## Image force on an edge dislocation near a free surface

### Premises and conventions

A homogeneous, isotropic, linearly elastic solid with shear modulus $\mu>0$ and Poisson ratio $\nu$, $0<\nu<1/2$, fills the half-space $x>0$. Its surface $x=0$ is flat and free of traction. No external load acts. A straight edge dislocation runs along $z$ through the point $(x,y)=(d,0)$, so $d>0$ is its depth. The deformation is plane strain.

The line direction is $+z$. The Burgers vector is the displacement gained on a counterclockwise circuit, viewed with $z$ pointing at the viewer:
$$\mathbf b=\oint d\mathbf u .$$
First let $\mathbf b=(b,0,0)$ with $b>0$. The glide plane contains the line and $\mathbf b$; it is the plane $y=0$, which is normal to the surface.

In the absence of body forces, the stresses follow from an Airy function $\phi$,
$$\sigma_{xx}=\frac{\partial^2\phi}{\partial y^2},\qquad \sigma_{yy}=\frac{\partial^2\phi}{\partial x^2},\qquad \sigma_{xy}=-\frac{\partial^2\phi}{\partial x\,\partial y}.$$
This form satisfies equilibrium identically, and compatibility of the strains requires $\nabla^4\phi=0$.

### Step 1: the dislocation in an infinite solid

Put the line at the origin for the moment, with $r^2=x^2+y^2$ and polar angle $\theta$. Consider the displacements
$$u_x=\frac{b}{2\pi}\left[\theta+\frac{xy}{2(1-\nu)r^2}\right],$$
$$u_y=-\frac{b}{2\pi}\left[\frac{1-2\nu}{2(1-\nu)}\ln r+\frac{x^2-y^2}{4(1-\nu)r^2}\right],$$
where $r$ in the logarithm is measured in any fixed unit of length; changing that unit adds a rigid translation. On a counterclockwise circuit $\theta$ grows by $2\pi$ and all other terms return to their values. Hence $u_x$ gains $b$ and $u_y$ gains nothing, as required.

Differentiation gives the dilatation
$$\frac{\partial u_x}{\partial x}+\frac{\partial u_y}{\partial y}=-\frac{b}{2\pi}\,\frac{1-2\nu}{1-\nu}\,\frac{y}{r^2}.$$
With Hooke's law, $\sigma_{ij}=\lambda\,\delta_{ij}\,\nabla\!\cdot\mathbf u+\mu(\partial_iu_j+\partial_ju_i)$ and $\lambda=2\mu\nu/(1-2\nu)$, the stresses are
$$\sigma_{xx}=-D\frac{y(3x^2+y^2)}{r^4},\qquad \sigma_{yy}=D\frac{y(x^2-y^2)}{r^4},\qquad \sigma_{xy}=D\frac{x(x^2-y^2)}{r^4},$$
$$D=\frac{\mu b}{2\pi(1-\nu)}.$$
These are the stresses of the Airy function $\phi_\infty=-D\,y\ln r$. It is biharmonic away from the line, because $\ln r$ is harmonic there and the product of a coordinate and a harmonic function is biharmonic.

### Step 2: add an image dislocation

Return to the half-space and define
$$r_1^2=(x-d)^2+y^2,\qquad r_2^2=(x+d)^2+y^2 .$$
Place a dislocation of Burgers vector $-\mathbf b$ at $(-d,0)$, outside the solid. The pair has
$$\phi_{\rm pair}=-D\,y\ln\frac{r_1}{r_2}.$$
At $x=0$ one has $r_1=r_2$, so $\phi_{\rm pair}=0$ for every $y$, and therefore $\sigma_{xx}=\partial^2\phi_{\rm pair}/\partial y^2=0$ there. The shear traction remains, since
$$\left.\frac{\partial\phi_{\rm pair}}{\partial x}\right|_{x=0}=-Dy\,\frac{-d-d}{d^2+y^2}=\frac{2Dd\,y}{d^2+y^2}$$
depends on $y$.

### Step 3: remove the remaining shear traction

A correction $\chi$ is needed that is biharmonic and regular in $x\ge 0$ and satisfies
$$\chi(0,y)=0,\qquad \left.\frac{\partial\chi}{\partial x}\right|_{x=0}=-\frac{2Dd\,y}{d^2+y^2}.$$
Try $\chi=x\,g(x,y)$ with $g$ harmonic. Then $\nabla^2\chi=2\,\partial g/\partial x$, which is itself harmonic, so $\nabla^4\chi=0$. The first boundary condition is met, and the second becomes $g(0,y)=-2Dd\,y/(d^2+y^2)$. The function
$$g=-\frac{2Dd\,y}{r_2^2}$$
has this boundary value. It is harmonic for $x>-d$, because $y/r_2^2=\partial(\ln r_2)/\partial y$. The complete Airy function is thus
$$\phi=-D\,y\ln\frac{r_1}{r_2}-\frac{2Dd\,xy}{r_2^2}.$$

Both $\phi$ and $\partial\phi/\partial x$ vanish on $x=0$, so both traction components vanish there. The image and correction terms are regular in the simply connected region $x\geq0$; their displacements are single-valued and leave the Burgers vector unchanged. For $r\gg d$ the terms of first order in $d$ cancel between the pair and the correction, which leaves $\phi\to4Dd^2x^2y/r^4$, so the stress falls as $1/r^3$. By Kirchhoff's uniqueness theorem, applied to fields with this decay and the same prescribed dislocation singularity, the stress is determined.

### Step 4: the force

The Peach–Koehler law gives the force per length on the line as
$$\mathbf f=(\boldsymbol\sigma\mathbf b)\times\hat{\mathbf z},\qquad f_x=b\,\sigma_{xy},\qquad f_y=-b\,\sigma_{xx}.$$
The stress to insert is the total stress less the dislocation's own infinite-solid field. That field gives no net force, since the energy of a dislocation in an infinite homogeneous solid does not depend on its position.

On the glide plane $y=0$ the image contributes $-D/(x+d)$ to $\sigma_{xy}$. The correction contributes
$$-\left.\frac{\partial^2\chi}{\partial x\,\partial y}\right|_{y=0}=2Dd\,\frac{d}{dx}\frac{x}{(x+d)^2}=2Dd\,\frac{d-x}{(x+d)^3},$$
where the $d$ in $d/dx$ denotes differentiation. This contribution vanishes at $x=d$. The shear stress at the line is therefore
$$\sigma_{xy}^{\rm im}=-\frac{D}{2d}=-\frac{\mu b}{4\pi(1-\nu)d}.$$
The image and correction parts of $\phi$ are odd in $y$, so their $\sigma_{xx}$ vanishes at $y=0$ and $f_y=0$. Hence
$$\boxed{f_x=-\frac{\mu b^2}{4\pi(1-\nu)d}}$$
The minus sign means a pull toward the surface.

### Step 5: confirmation from the elastic energy

Remove a core cylinder of radius $r_0\ll d$ and cut the solid along $y=0$ from the surface to the core. The displacement above the cut exceeds that below it by $b$ in the $x$ direction. Clapeyron's theorem gives the contribution of the cut to the strain energy per length:
$$E_{\rm cut}=-\frac b2\int_0^{d-r_0}\sigma_{xy}(x,0)\,dx,$$
with
$$\sigma_{xy}(x,0)=\frac{D}{x-d}-\frac{D}{x+d}+2Dd\,\frac{d-x}{(x+d)^3}.$$
The last term has the antiderivative $2Dd\,x/(x+d)^2$, and the others integrate to logarithms. Thus
$$E_{\rm cut}=\frac{bD}{2}\left[\ln\frac{2d-r_0}{r_0}-\frac{2d(d-r_0)}{(2d-r_0)^2}\right].$$

The free surface does no work. On a distant arc of radius $\rho$, the traction scales as $1/\rho^3$, the displacement is bounded and the arc length scales as $\rho$, so its work tends to zero. On the core cylinder, the tractions have zero resultant force, so rigid translations do no work. The tractions of the infinite-solid field scale there as $1/r_0$ and the circumference as $r_0$, while the displacement depends on $r_0$ through a rigid translation alone. The work $E_{\rm core}$ of this field therefore depends on neither $r_0$ nor $d$. The remaining cross terms are of order $bD\,r_0/d$ and vanish as $r_0/d\to0$, as do their derivatives with respect to $d$ at fixed $d$.

In this limit,
$$E=\frac{\mu b^2}{4\pi(1-\nu)}\left[\ln\frac{2d}{r_0}-\frac12\right]+E_{\rm core},$$
and, with $r_0$ held fixed during differentiation,
$$f_x=-\frac{\partial E}{\partial d}=-\frac{\mu b^2}{4\pi(1-\nu)d}.$$
The energy and the local stress give the same force.

### Step 6: other directions of the Burgers vector

Let $\mathbf b=(0,b,0)$, parallel to the surface. Rotation of the infinite-solid solution gives $D(x-d)\ln r_1$, and the half-space solution is
$$\phi_\parallel=D\left[(x-d)\ln\frac{r_1}{r_2}-\frac{2d\,x(x+d)}{r_2^2}\right].$$
Each added term is biharmonic and regular in the solid, since $\ln r_2$ and $(x+d)/r_2^2$ are harmonic there. At $x=0$, $\phi_\parallel=0$ and
$$\frac{\partial\phi_\parallel}{\partial x}=D\left[\frac{2d^2}{d^2+y^2}-\frac{2d^2}{d^2+y^2}\right]=0,$$
so the surface is free of traction. Now $f_x=b\sigma_{yy}$. The image and correction parts give, at the line,
$$\sigma_{yy}^{\rm im}=D\left[-\frac{2}{x+d}+\frac{x-d}{(x+d)^2}+\frac{4d^2}{(x+d)^3}\right]_{x=d}=-\frac{D}{2d}.$$
The normal force is the same, but here it acts perpendicular to the glide plane and is a climb force.

For $\mathbf b=b(\cos\beta,\sin\beta,0)$ the two solutions superpose with weights $\cos\beta$ and $\sin\beta$. Their cross contributions to $f_x$ vanish at $y=0$: the first solution has $\sigma_{yy}$ odd in $y$, and the second has $\sigma_{xy}$ odd in $y$. The diagonal contributions add as $\cos^2\beta+\sin^2\beta=1$. The boxed force thus holds for every edge orientation parallel to the surface. Its component along $y$ is zero because the energy is unchanged by translation along the surface.

### Step 7: balance with lattice friction

Return to $\mathbf b$ normal to the surface, for which the image force lies in the glide plane. Model lattice friction by a threshold $\tau_f>0$: the dislocation stays at rest if the magnitude of the resolved shear stress does not exceed $\tau_f$. With the image stress as the sole driving stress, the condition for rest is
$$\frac{\mu b}{4\pi(1-\nu)d}\le\tau_f .$$
Multiplication by the positive quantity $d/\tau_f$ gives
$$\boxed{d\ge d_c=\frac{\mu b}{4\pi(1-\nu)\tau_f}}$$
At $d<d_c$ the dislocation glides toward the surface. The image stress grows as $1/d$ along this path, so within the model friction does not stop it again.

### Numerical illustration: a dislocation below a silicon surface

Consider an edge dislocation 50 nm below a polished silicon surface, represented by the flat, traction-free plane of the derivation. Its Burgers vector is taken normal to the surface, with an assumed length $b=0.38$ nm. The assumed friction stress is $\tau_f=100$ MPa.

The compiled elastic constants of silicon are $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa (Oses 2018). The isotropic model uses their Voigt averages, with $\kappa$ the bulk modulus,
$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \kappa=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.$$
They give $\mu=68.0$ GPa, $\kappa=97.8$ GPa and $\nu=0.218$.

The magnitude of the image stress is
$$|\sigma_{xy}^{\rm im}|=\frac{\mu b}{4\pi(1-\nu)d}=52.6\ \text{MPa},$$
and the pull toward the surface is
$$|f_x|=b\,|\sigma_{xy}^{\rm im}|=0.0200\ \text{N/m}.$$
The critical depth is
$$d_c=\frac{\mu b}{4\pi(1-\nu)\tau_f}=26.3\ \text{nm}.$$
Since $d>d_c$, friction holds the dislocation in this model. The ratio of image stress to friction stress is $d_c/d=0.526$.

The image stress falls below the friction stress at $d_c=26.3$ nm, so the dislocation glides toward the surface from shallower positions and stays at rest at greater depths, including the example depth of 50 nm. The plot shows $|\sigma_{xy}^{\rm im}|$ against the depth $d$ for the silicon averages $\mu$ and $\nu$ above, with $b=0.38$ nm and $\tau_f=100$ MPa held fixed.

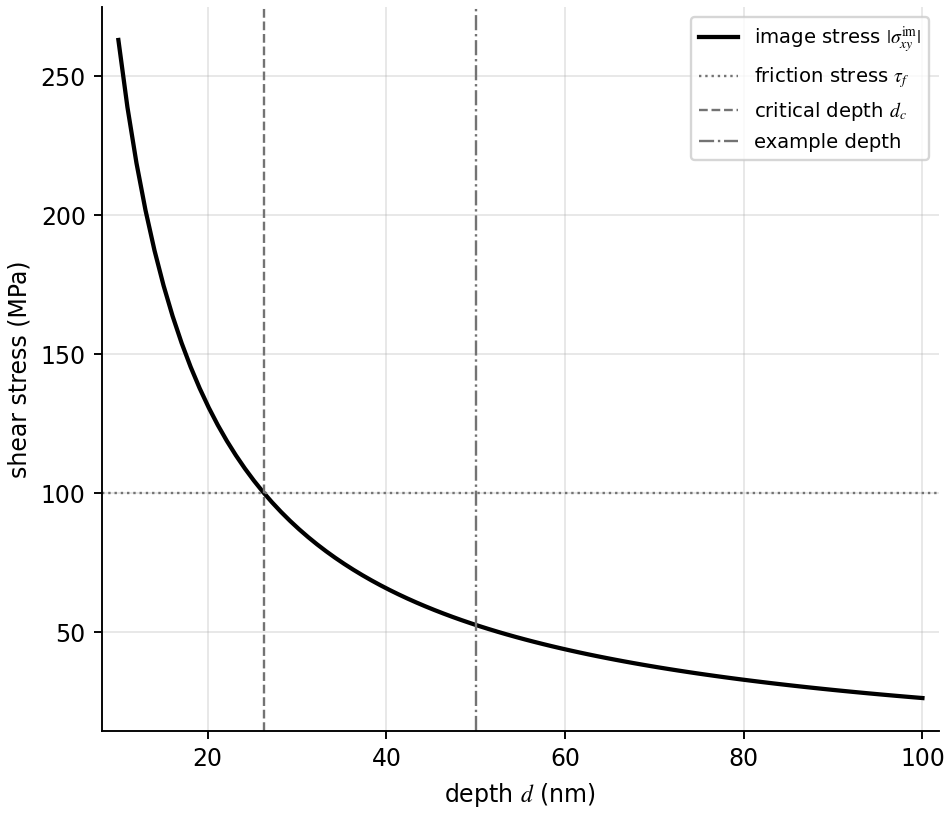

